# Minimum diluent for a prescribed adiabatic temperature: the assumption of constant heat capacities

## Statement

A reaction releases the heat $q=-\Delta H(T_0)>0$ per mole of reaction. Reactants and diluent enter at $T_0$, the reaction is complete, and the gas is to leave at or below $T_{\max}>T_0$. With $\theta=T_{\max}-T_0$ and constant heat capacities, the diluent required per mole of reaction is

$$N_0=\frac{q-C_0\,\theta}{c_0\,\theta},$$

where $C_0$ is the total heat capacity of the products and $c_0$ that of one mole of diluent. A negative value means that no diluent is needed.

The assumption examined here is that the heat capacities are constant. Let them have the values $C_0$ and $c_0$ at $T_0$ and the slopes $C_1$ and $c_1$ with respect to temperature there. To first order in the slopes, the requirement changes by

$$N_1=-\frac{\theta}{2c_0}\left(C_1+N_0c_1\right).$$

For argon, treated as a monatomic ideal gas in its electronic ground state, $c_1=0$ and

$$N_1=-\frac{C_1\theta}{2c_0},\qquad c_0=\tfrac52R .$$

**Size for a tungsten deposit.** The reaction is

$$\mathrm{W(s)+3\,F_2(g)\rightarrow WF_6(g)},$$

with argon as diluent, $T_0$ = 300 K and $T_{\max}$ = 500 K. The model uses an assumed reaction heat of 1700 kJ/mol. Its product has six vibrational modes with an assumed characteristic temperature of 1000 K and nine with an assumed characteristic temperature of 350 K. The results, in moles of argon per mole of tungsten removed, are:

- constant heat capacities: $N_0$ = 403.08;
- first correction: $N_1$ = -0.78, which is −0.19 % of $N_0$;
- correction with the full temperature dependence of the model: -0.56.

The correction is negative, so the constant-capacity formula asks for more argon than the model needs. These figures belong to the model with its assumed parameters.

## Conventions and premises

All heat capacities are taken at constant pressure. The function $C(T)$ is the heat capacity of all products formed per mole of reaction, and $c(T)$ is that of one mole of diluent. One mole of reaction consumes one mole of W and three moles of F₂. The quantity $N$ is the number of moles of diluent per mole of reaction.

The process is adiabatic and isobaric, with no shaft work and no change in kinetic or potential energy. The gases are ideal, the diluent is inert, and no product changes phase or decomposes between $T_0$ and the final temperature. Fluorine is supplied in the stoichiometric amount. Heat capacities are positive and bounded below by a positive number.

## Proof: where the assumption enters

Enthalpy is a state function, so the process may be replaced by two steps. The reaction first runs to completion at $T_0$ and releases $q$. This heat then warms the products and the diluent to the final temperature $T_{\rm ad}$:

$$q=\int_{T_0}^{T_{\rm ad}}C(T)\,dT+N\int_{T_0}^{T_{\rm ad}}c(T)\,dT .$$

The heat capacities of solid tungsten and of fluorine do not appear, because both are consumed at $T_0$ on this path.

The right-hand side rises strictly with its upper limit. Hence $T_{\rm ad}\le T_{\max}$ holds exactly when the products and diluent can take up at least $q$ on warming to $T_{\max}$. Solving this condition for $N$ gives the minimum

$$N_*=\frac{q-\int_{T_0}^{T_{\max}}C(T)\,dT}{\int_{T_0}^{T_{\max}}c(T)\,dT}.$$

If $N_*$ is negative, the products alone can take up more than $q$, and no diluent is needed.

Up to this point the heat capacities may depend on temperature. The assumption enters in the next step, where the two integrals are replaced by $C_0\theta$ and $c_0\theta$. That replacement turns $N_*$ into $N_0$.

## Proof: the first correction

Attach a bookkeeping factor $s$ to the slopes:

$$C(T)=C_0+sC_1(T-T_0),\qquad c(T)=c_0+sc_1(T-T_0).$$

Integration gives

$$N(s)=\frac{q-C_0\theta-\tfrac12sC_1\theta^2}{c_0\theta+\tfrac12sc_1\theta^2}.$$

At $s=0$ this is $N_0$. Its derivative there is

$$\left.\frac{dN}{ds}\right|_{s=0}
=-\frac{C_1\theta}{2c_0}-\frac{q-C_0\theta}{c_0\theta}\,\frac{c_1\theta}{2c_0}
=-\frac{\theta}{2c_0}\left(C_1+N_0c_1\right).$$

Setting $s=1$ in the first-order term gives the stated $N_1$.

Two consequences follow.

**Sign.** Suppose $N_0\ge0$ and both heat capacities are nowhere below their values at $T_0$ in the interval. Then

$$q-\int C\,dT\le q-C_0\theta=N_0c_0\theta\le N_0\int c\,dT ,$$

so $N_*\le N_0$. Under these conditions the constant-capacity formula, evaluated with heat capacities at $T_0$, does not call for too little diluent.

**Weight of the diluent.** The slope $c_1$ is multiplied by $N_0$. A diluent slope of $C_1/N_0$ therefore doubles the first correction found for $c_1=0$. In the tungsten model this corresponds to a rise of the diluent's heat capacity by 0.39 % of $c_0$ over the whole interval. 

For argon the diluent's heat capacity is constant within the model. A monatomic ideal gas in its electronic ground state has molar enthalpy $\tfrac52RT$ up to a constant, so $c=\tfrac52R$ at every temperature in the interval.

## Heat capacity of the model product

The product is modelled as a nonlinear molecule of seven atoms with classical rotation and harmonic vibrations. Translation and rotation each contribute $\tfrac32R$, and the step from constant volume to constant pressure adds $R$. Together they give $4R$. The number of vibrational modes is $3\cdot7-6=15$, divided here into six with characteristic temperature $\Theta_s$ and nine with $\Theta_b$. Thus

$$C(T)=R\left[4+6E\!\left(\frac{\Theta_s}{T}\right)+9E\!\left(\frac{\Theta_b}{T}\right)\right],\qquad
E(x)=\frac{x^2e^x}{(e^x-1)^2}.$$

**Slope.** Logarithmic differentiation gives

$$\frac{E'(x)}{E(x)}=\frac2x+1-\frac{2e^x}{e^x-1}=\frac2x-\coth\frac x2 .$$

With $x=\Theta/T$ and $dx/dT=-x/T$,

$$\frac{d}{dT}E\!\left(\frac{\Theta}{T}\right)=\frac{E(x)}{T}\left(x\coth\frac x2-2\right).$$

The bracket is positive because $\tanh y<y$ for $y>0$. The heat capacity of the model product therefore rises with temperature, and the sign result applies.

Writing $x_s=\Theta_s/T_0$ and $x_b=\Theta_b/T_0$, the slope at the inlet temperature is

$$C_1=\frac{R}{T_0}\left[6E(x_s)\left(x_s\coth\frac{x_s}2-2\right)+9E(x_b)\left(x_b\coth\frac{x_b}2-2\right)\right].$$

**Full enthalpy.** Since

$$\frac{d}{dT}\,\frac{\Theta}{e^{\Theta/T}-1}=E\!\left(\frac{\Theta}{T}\right),$$

the heat taken up by the product between $T_0$ and $T_{\max}$ is

$$\int_{T_0}^{T_{\max}}C\,dT=R\left\{4\theta+\left[\frac{6\Theta_s}{e^{\Theta_s/T}-1}+\frac{9\Theta_b}{e^{\Theta_b/T}-1}\right]_{T_0}^{T_{\max}}\right\}.$$

This closed form yields $N_*$ without an expansion in the slopes, and so gives a check on $N_1$.

## Evaluation for the tungsten deposit

At the inlet temperature the model has

$C_0/R$ = 14.60 and $T_0C_1/R$ = 5.826.

The temperature rise is $\theta$ = 200 K. The constant-capacity formula gives $N_0$ = 403.08, the first-order result is $N_0+N_1$ = 402.31, and the full model gives $N_*$ = 402.53. Two decimals are printed to display the differences.

The supply mixture contains three moles of F₂ for every $N$ moles of Ar. Its fluorine mole fraction is

$$y=\frac{3}{3+N},$$

which falls as $N$ rises. The minimum diluent therefore sets the largest permitted fluorine fraction. It is 0.7388 % with constant heat capacities and 0.7398 % with the full model.

The small relative change has a simple origin. For argon,

$$\frac{N_1}{N_0}=-\frac{C_1\theta^2}{2(q-C_0\theta)} .$$

The denominator contains the reaction heat, whereas $N_1$ itself does not. In the present model most of $q$ is taken up by argon, whose heat capacity is constant. The variation of the product's heat capacity acts on the small remainder: $C_0\theta$ is 1.4 % of $q$.

## How far the first correction carries

For argon and a smooth $C(T)$, the next term in the expansion about $T_0$ follows from integrating $\tfrac12C_2(T-T_0)^2$, where $C_2$ is the second derivative of $C$ at $T_0$:

$$N_*=N_0-\frac{C_1\theta}{2c_0}-\frac{C_2\theta^2}{6c_0}-\cdots .$$

A modified form of the constant-capacity formula contains the first correction without requiring a slope. Evaluate the product's heat capacity at the middle of the interval, $T_0+\theta/2$, and use it as the constant:

$$N_{\rm mid}=\frac{q-C(T_0+\theta/2)\,\theta}{c_0\theta}.$$

Expansion gives

$$C(T_0+\theta/2)=C_0+\tfrac12C_1\theta+\tfrac18C_2\theta^2+\cdots,$$

while the mean heat capacity over the interval is

$$\frac1\theta\int_{T_0}^{T_{\max}}C\,dT=C_0+\tfrac12C_1\theta+\tfrac16C_2\theta^2+\cdots .$$

The two agree through the first correction. Their difference at the next order is $\tfrac1{24}C_2\theta^2$, one quarter of the second-order term left out by $N_0+N_1$.

The table gives the changes relative to $N_0$ for three temperature limits, with all other model parameters unchanged.

| $T_{\max}$ (K) | $N_0$ | First correction $N_1$ | Midpoint change $N_{\rm mid}-N_0$ | Full change $N_*-N_0$ |
|---:|---:|---:|---:|---:|
| 400 | 812.01 | -0.39 | -0.34 | -0.33 |
| 500 | 403.08 | -0.78 | -0.60 | -0.56 |
| 700 | 198.62 | -1.55 | -0.95 | -0.86 |

In each row the first correction has the right sign but exceeds the full change in magnitude. The midpoint change lies between them.

**A bound without expansion.** Since $\sinh y>y$ for $y>0$,

$$E(x)=\left[\frac{x/2}{\sinh(x/2)}\right]^2<1 .$$

The heat capacity of the model product therefore stays below $(4+15)R=19R$. Because it also rises from $C_0$, its mean over any interval above $T_0$ lies between $C_0$ and $19R$. For argon this gives

$$-\frac{19R-C_0}{c_0}<N_*-N_0<0 .$$

The lower bound is -1.76 mol of argon per mole of tungsten. It depends neither on $T_{\max}$ nor on the reaction heat, as long as the premises of the model hold.

The first correction grows linearly with $\theta$ and crosses this bound at

$$\theta_{\rm b}=\frac{2(19R-C_0)}{C_1},$$

which is 453 K in the model. For larger temperature rises, $N_1$ alone lies outside the range that the full correction can reach.

The first correction falls along a straight line and crosses the lower bound at $T_{\max}$ = 753 K, whereas the midpoint and full changes level off and stay above the bound. The curves show the changes relative to $N_0$, in moles of argon per mole of tungsten, against the temperature limit, with $T_0$ = 300 K, $\Theta_s$ = 1000 K and $\Theta_b$ = 350 K held fixed.

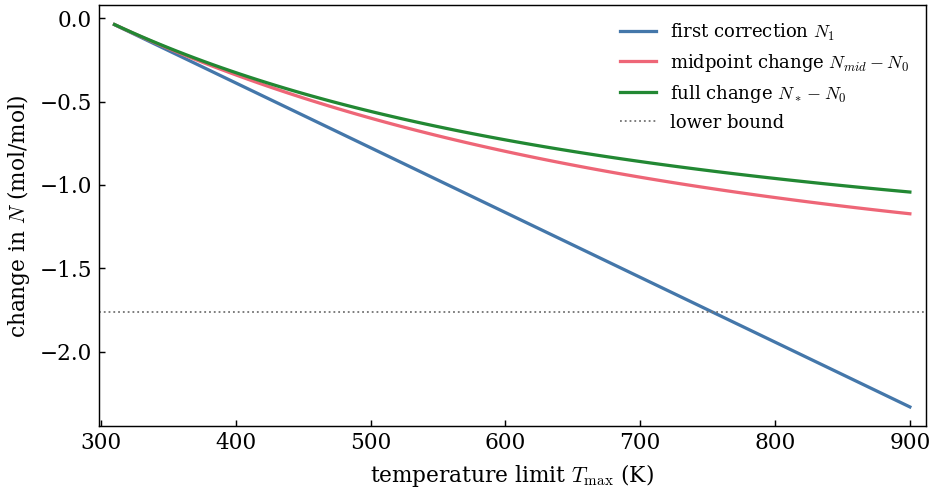

## The same correction expressed as a temperature

Suppose the argon supply is set to $N_0>0$ and the product's heat capacity rises with temperature. The gas then leaves below $T_{\max}$ by an amount $\delta$. With a linear product heat capacity and constant $c_0$, the energy balance is

$$C_0(\theta-\delta)+\tfrac12C_1(\theta-\delta)^2+N_0c_0(\theta-\delta)=q .$$

The definition of $N_0$ gives $(C_0+N_0c_0)\theta=q$. Subtracting this identity leaves

$$\frac q\theta\,\delta=\tfrac12C_1(\theta-\delta)^2 ,$$

and hence, to first order in $C_1$,

$$\delta=\frac{C_1\theta^3}{2q}.$$

For the tungsten model with $T_{\max}$ = 500 K, this formula gives 0.38 K. Solving the energy balance with the full heat capacity gives 0.27 K. In the tungsten model with this temperature limit, the assumption of constant heat capacities therefore makes the predicted outlet temperature too high by less than one kelvin.